\section*{How does a 1s$^2$ core screen the spin-orbit constant of Li 2p?}

\textbf{Question.} For the 2p electron of Li outside 1s$^2$ I would take $\zeta=\frac{\alpha^2}{2}\langle r^{-1}\,dV/dr\rangle$, with $V$ the potential energy due to the nucleus and the direct core repulsion. The closed-shell sum of Blume and Watson gives a smaller constant. Where does the reduction come from, and how does it scale with nuclear charge and core size?

\subsection*{Answer}

The reduction is exchange, and in the model below it outweighs core penetration whenever the core is compact. I use Hartree atomic units, with spins in units of $\hbar$, $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and first order in the Breit--Pauli operator
\begin{equation}
H=\frac{\alpha^2}{2}\sum_i\frac{Z}{r_i^3}\,\mathbf l_i\cdot\mathbf s_i-\frac{\alpha^2}{2}\sum_{i\ne j}\frac{\mathbf r_{ij}\times\mathbf p_i}{r_{ij}^3}\cdot(\mathbf s_i+2\mathbf s_j).
\end{equation}

\textbf{Closed-shell sum.} In the direct part the core spins sum to zero. The valence spin coupled to the core's orbital motion also drops out, because the 1s orbital is real. Spin-own-orbit remains, and with $Q(r)$ the fraction of a 1s density inside $r$ it gives $-\alpha^2\langle Q/r^3\rangle$.

In the exchange part, summing over core spin turns $\mathbf s_i+2\mathbf s_j$ into $3\mathbf s$. Let $R$ and $u$ be the radial functions of 2p and 1s. Each of the two orderings of the pair gives the same orbital integral, $\frac13\,\mathbf l\int rRu'Y\,dr$, the second after integration by parts. Here
\begin{equation}
Y(r)=\int_0^\infty t^2u(t)R(t)\,\frac{r_<}{r_>^2}\,dt ,
\end{equation}
where $r_<$ and $r_>$ are the smaller and larger of $r$ and $t$. With the minus sign of exchange,
\begin{equation}
\zeta=\frac{\alpha^2}{2}\left[Z\langle r^{-3}\rangle-2\langle Q/r^3\rangle+2\int_0^\infty rRu'Y\,dr\right].
\end{equation}
The first two terms are your expression. For nodeless $R,u>0$ with $u'<0$, the third is negative.

\textbf{Dimensional analysis.} Take $u\propto e^{-ar}$ and $R\propto re^{-br}$ as model orbitals, and set $\lambda=b/a$. The operators scale as length$^{-3}$, so $\zeta=\alpha^2b^3F(Z,\lambda)$, with $F$ linear in $Z$. The integrals give
\begin{equation}
\zeta=\frac{\alpha^2b^3}{6}\,[Z-2\sigma(\lambda)],\qquad
\sigma=\frac{1+4\lambda}{(1+\lambda)^4}+\frac{30\lambda^2}{(1+\lambda)^6}.
\end{equation}
The first term of $\sigma$ is direct screening per core electron, the second is exchange.

\textbf{Compact core, $\lambda\to0$.}
\begin{equation}
\sigma=1+(30-6)\lambda^2-160\,\lambda^3+\dots
\end{equation}
Penetration weakens the screening by $6\lambda^2$, but exchange strengthens it by $30\lambda^2$. The net charge in the bracket therefore falls below $Z-2$. The cubic term matches the quadratic one at $\lambda=3/20$, which marks the end of this regime.

\textbf{Diffuse core, $\lambda\to\infty$.}
\begin{equation}
\sigma=\frac{4}{\lambda^3}+\frac{15}{\lambda^4}+\dots
\end{equation}
The 2p electron then sees the bare nucleus. The two terms match at $\lambda=15/4$.

\textbf{Crossovers between.} Differentiation gives
\begin{equation}
\sigma'=\frac{12\lambda\,(4-12\lambda-\lambda^2)}{(1+\lambda)^7},
\end{equation}
so $\sigma$ peaks at $\lambda=2\sqrt{10}-6=0.325$, where $2\sigma=2.66$. Hence $\zeta>0$ for every $\lambda$ if $Z\ge3$. Screening exceeds one unit per core electron up to $\lambda=0.764$. Exchange exceeds direct screening for $0.432<\lambda<4.94$.

\textbf{Large $Z$.} Minimising the 1s$^2$ energy $a^2-2Za+\frac58a$ gives $a=Z-\frac5{16}$. For 2p I assume a hydrogen-like orbital in the net charge $Z-2$, so $b=(Z-2)/2$. Then $\lambda\to1/2$ and
\begin{equation}
\zeta=\frac{\alpha^2Z^4}{48}\left[1-\frac{8.50}{Z}+\dots\right].
\end{equation}
In this sequence $2\sigma$ cancels more than half of $Z$ at $Z=5$ and less than half at $Z=6$.

\textbf{Numbers for Li.} With $Z=3$, the core exponent is $a=2.6875$ and the assumed 2p exponent is $b=0.5$, both in inverse bohr, so $\lambda=0.186$. The model gives, as wavenumbers:

\begin{tabular}{lr}
Contribution to $\zeta$ & cm$^{-1}$\\
\hline
Nucleus & $0.730$\\
Direct core & $-0.429$\\
Exchange & $-0.182$\\
Total & $0.120$
\end{tabular}

Your expression is the sum of the first two rows, $0.301$ cm$^{-1}$. Exchange lowers it by 60.3 percent. The interval between $j=3/2$ and $j=1/2$ is $\frac32\zeta$, or $0.179$ cm$^{-1}$.

This $\lambda$ lies beyond $3/20$, so the compact-core series should not be cut short here: stopping at $\lambda^2$ would make $\zeta$ negative. It also lies below the exchange crossover, so direct screening is still the larger of the two core terms.

The total screening $\sigma$ rises above one before it falls towards zero, and Li, marked at $\lambda=0.186$, lies on the rising side. The curves show $\sigma(\lambda)$ with its direct and exchange parts, which depend on the ratio $\lambda=b/a$ alone. Direct screening only decreases with $\lambda$, so the maximum comes from exchange.

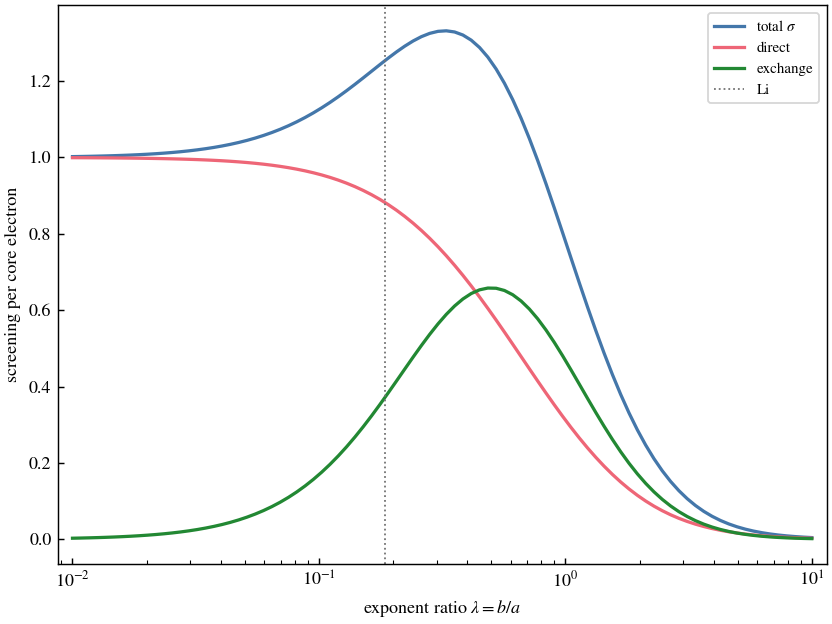

